# Reciprocity and sign rules for sensitivity to thermochemical data

## Result

Let temperature, pressure and elemental amounts be fixed, and let the Gibbs energy have the form

$$G(n,g)=\sum_i n_i g_i+\Phi(n),$$

where $g_i$ is the standard Gibbs energy of species $i$ and $\Phi$ does not depend on $g$. Let $n(g)$ minimise $G$. The columns of $V$ are independent reactions among the species of the phases present, and $Q_{ij}=\partial^2\Phi/\partial n_i\partial n_j$.

As long as the set of phases stays fixed, all their species have positive amounts and $V^{T}QV$ is positive definite,

$$\frac{\partial G_{\min}}{\partial g_i}=n_i,\qquad S_{ik}\equiv\frac{\partial n_i}{\partial g_k}=-\left[V(V^{T}QV)^{-1}V^{T}\right]_{ik}.$$

Hence $S_{ik}=S_{ki}$, $S$ is negative semidefinite and $S_{kk}\le 0$.

For finite changes, with or without a change of phases,

$$\sum_i (g_i'-g_i)(n_i'-n_i)\le 0 .$$

Raising one $g_k$ alone therefore never raises $n_k$. The matrix $S$, however, belongs to one set of phases and must be replaced when a solid appears or vanishes.

## Model: uncertain SiCl₂ data at 1450 K

The gas is ideal and consists of SiCl₄, H₂, HCl and SiCl₂; pure Si is the one possible solid. The total pressure equals the standard pressure. The feed is $\eta=$ 20 mol H₂ per mol SiCl₄, and all amounts below are per mol of SiCl₄ fed. The standard Gibbs energies are assumed parameters, with $g=0$ for H₂ and solid Si:

| Species | assumed $g$ (kJ/mol) |
|---|---|
| SiCl₄ | −475 |
| HCl | −104 |
| SiCl₂ | −215 |

The question is how much SiCl₂ forms if its $g$ is lowered by an assumed 20 kJ/mol.

Let $x$ be the extent of SiCl₄ + 2H₂ → Si + 4HCl and $y$ that of Si + SiCl₄ → 2SiCl₂. The amounts are

$$n_{\mathrm{SiCl_4}}=1-x-y,\quad n_{\mathrm{H_2}}=\eta-2x,\quad n_{\mathrm{HCl}}=4x,$$
$$n_{\mathrm{SiCl_2}}=2y,\quad n_{\mathrm{Si}}=x-y,\quad N=1+\eta+x+y,$$

where $N$ is the total amount of gas. With solid Si present,

$$\frac{(4x)^4}{(1-x-y)(\eta-2x)^2N}=K_1,\qquad \frac{4y^2}{(1-x-y)N}=K_2,$$

$$K_1=e^{-(4g_{\mathrm{HCl}}-g_{\mathrm{SiCl_4}})/RT},\qquad K_2=e^{-(2g_{\mathrm{SiCl_2}}-g_{\mathrm{SiCl_4}})/RT}.$$

## Wrong attempt

**This attempt is wrong.** At the initial data, solid Si is present. The formula for $S$ then gives

$$S^{\mathrm{Si}}=\frac{\partial n_{\mathrm{SiCl_2}}}{\partial g_{\mathrm{SiCl_2}}}=-\frac{4}{RT}\,\frac{M_{11}}{M_{11}M_{22}-M_{12}^2},$$

$$M_{11}=\frac1{n_{\mathrm{SiCl_4}}}+\frac4{n_{\mathrm{H_2}}}+\frac{16}{n_{\mathrm{HCl}}}-\frac1N,$$
$$M_{12}=\frac1{n_{\mathrm{SiCl_4}}}-\frac1N,\qquad M_{22}=M_{12}+\frac4{n_{\mathrm{SiCl_2}}}.$$

Integrate this derivative from the initial value $g_0$ to the lowered value $g_1$:

$$n_{\mathrm{SiCl_2}}(g_1)=n_{\mathrm{SiCl_2}}(g_0)+\int_{g_0}^{g_1}S^{\mathrm{Si}}\,dg .$$

Along this path both equilibrium conditions hold, so the integral follows from solving them at $g_1$. The attempt obtains 1.09 mol SiCl₂.

## Symptom

One mole of silicon was fed, yet the SiCl₂ alone would contain 1.09 mol. The silicon balance closes through a solid amount of −0.171 mol, which is negative.

The two equilibrium conditions do not prevent this. The chemical potential of a pure solid is independent of its amount, so the requirement $n_{\mathrm{Si}}\ge0$ is absent from them.

## Faulty line

The faulty line is the integral of $S^{\mathrm{Si}}$ over the whole interval. It carries the derivative past the value $g_*$ at which solid Si vanishes. Beyond $g_*$, a reaction that consumes solid Si is no longer available.

## Mended derivation

**Proof of the local rules.** Allowed changes have the form $dn=V\,d\xi$, and equilibrium requires $V^{T}\mu=0$ with $\mu_i=g_i+\partial\Phi/\partial n_i$. Thus

$$dG_{\min}=\sum_i n_i\,dg_i+\mu^{T}V\,d\xi=\sum_i n_i\,dg_i .$$

Differentiating the equilibrium condition gives $V^{T}(dg+QV\,d\xi)=0$, from which the formula for $S$ follows. Its symmetry and sign follow from those of $V^{T}QV$.

**Proof of the finite rule.** Each minimiser is a permitted trial composition for the other data:

$$G(n',g)\ge G(n,g),\qquad G(n,g')\ge G(n',g').$$

Adding these inequalities cancels $\Phi$ and leaves the stated result. No assumption about the phases enters.

**Nondegeneracy in the model.** For a reaction vector $\nu$, with sums over the gas,

$$\frac{\nu^{T}Q\nu}{RT}=\sum_i\frac{\nu_i^2}{n_i}-\frac{(\sum_i\nu_i)^2}{N}\ge0$$

by the Cauchy–Schwarz inequality. Equality requires gas changes proportional to the gas amounts. Hydrogen balance then makes them zero, and silicon balance makes the solid change zero too. Thus $V^{T}QV$ is positive definite. The same inequality makes $G$ convex, so the equilibrium conditions identify a minimum when the amounts are nonnegative and any absent solid is not favoured.

**Locating the change.** With solid present,

$$\frac{\partial n_{\mathrm{Si}}}{\partial g_{\mathrm{SiCl_2}}}=\frac{2}{RT}\,\frac{M_{11}+M_{12}}{M_{11}M_{22}-M_{12}^2}>0,$$

because $n_{\mathrm{SiCl_4}}<N$. Lowering $g_{\mathrm{SiCl_2}}$ therefore consumes the solid. Setting $x=y$ in the two equilibrium conditions places $g_*$ at 13.7 kJ/mol below $g_0$, inside the interval.

**Beyond the change.** The remaining reaction is SiCl₄ + H₂ → SiCl₂ + 2HCl. With $z=n_{\mathrm{SiCl_2}}$,

$$\frac{4z^3}{(1-z)(\eta-z)(1+\eta+z)}=\sqrt{K_1K_2},$$

$$S^{\mathrm{gas}}=-\frac1{RT}\left[\frac1{1-z}+\frac1{\eta-z}+\frac3z-\frac1{1+\eta+z}\right]^{-1}.$$

The correct integral is

$$n_{\mathrm{SiCl_2}}(g_1)=n_{\mathrm{SiCl_2}}(g_0)+\int_{g_0}^{g_*}S^{\mathrm{Si}}\,dg+\int_{g_*}^{g_1}S^{\mathrm{gas}}\,dg .$$

It gives 0.901 mol SiCl₂. The silicon activity implied by this gas is

$$a_{\mathrm{Si}}=\frac{z^2}{(1-z)(1+\eta+z)K_2},$$

or 0.565. Since this is below 1, forming solid Si would raise $G$, and the gas-only state is the minimum.

The amounts are continuous at $g_*$, but the derivative jumps from −0.0382 to −0.00792 per kJ/mol. The direction of the jump follows from

$$-S_{kk}=\max_{\nu=V\xi}\left(2\nu_k-\nu^{T}Q\nu\right).$$

Removing the solid restricts the reactions over which the maximum is taken, so the magnitude of $S_{kk}$ cannot increase there.

Replacing $S^{\mathrm{Si}}$ by $S^{\mathrm{gas}}$ at $g_*$ is the step that separates the two curves of the SiCl₂ amount, plotted against the lowering of $g_{\mathrm{SiCl_2}}$ at 1450 K and $\eta=$ 20, with the other standard Gibbs energies fixed. They coincide until the solid vanishes at 13.7 kJ/mol. Beyond that point the correct curve bends to a smaller slope, while the wrong one continues steeply and passes the 1 mol of silicon that was fed.

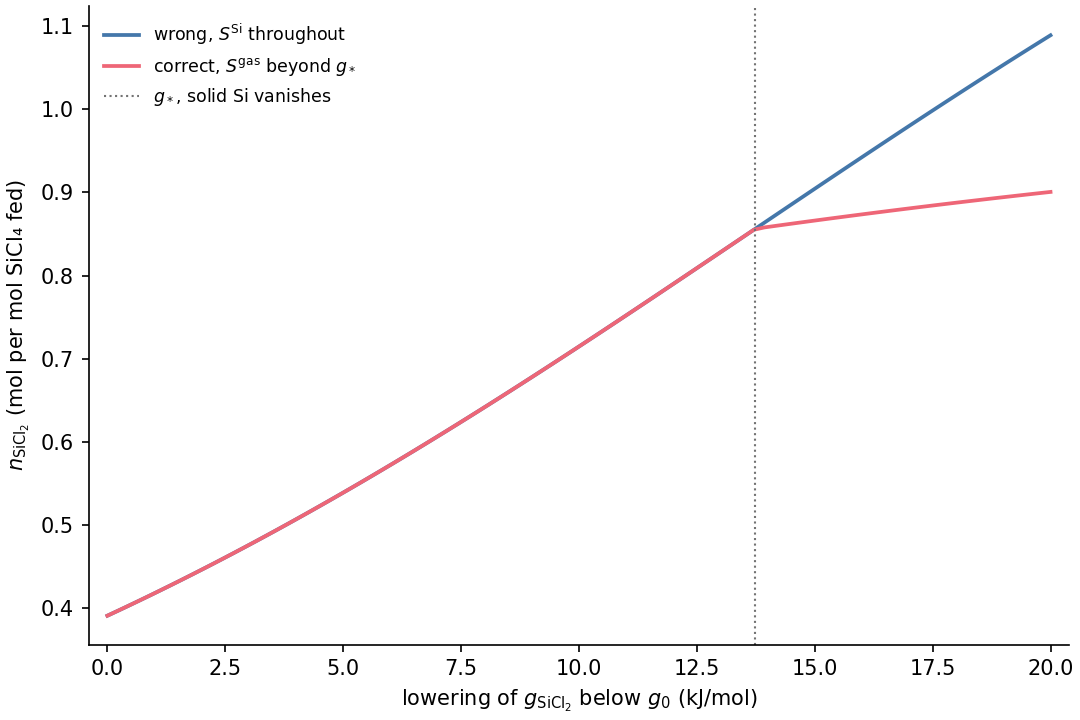

## Size of the error

| Amount (mol per mol SiCl₄ fed) | Initial data | Wrong, lowered $g$ | Correct, lowered $g$ |
|---|---|---|---|
| SiCl₂ | 0.391 | 1.09 | 0.901 |
| SiCl₄ | 0.295 | 0.0819 | 0.0993 |
| HCl | 2.04 | 1.49 | 1.80 |
| solid Si | 0.314 | −0.171 | 0 |

In this model the slip overstates SiCl₂ by 0.188 mol per mol of SiCl₄ fed, or 20.9 % of the correct amount.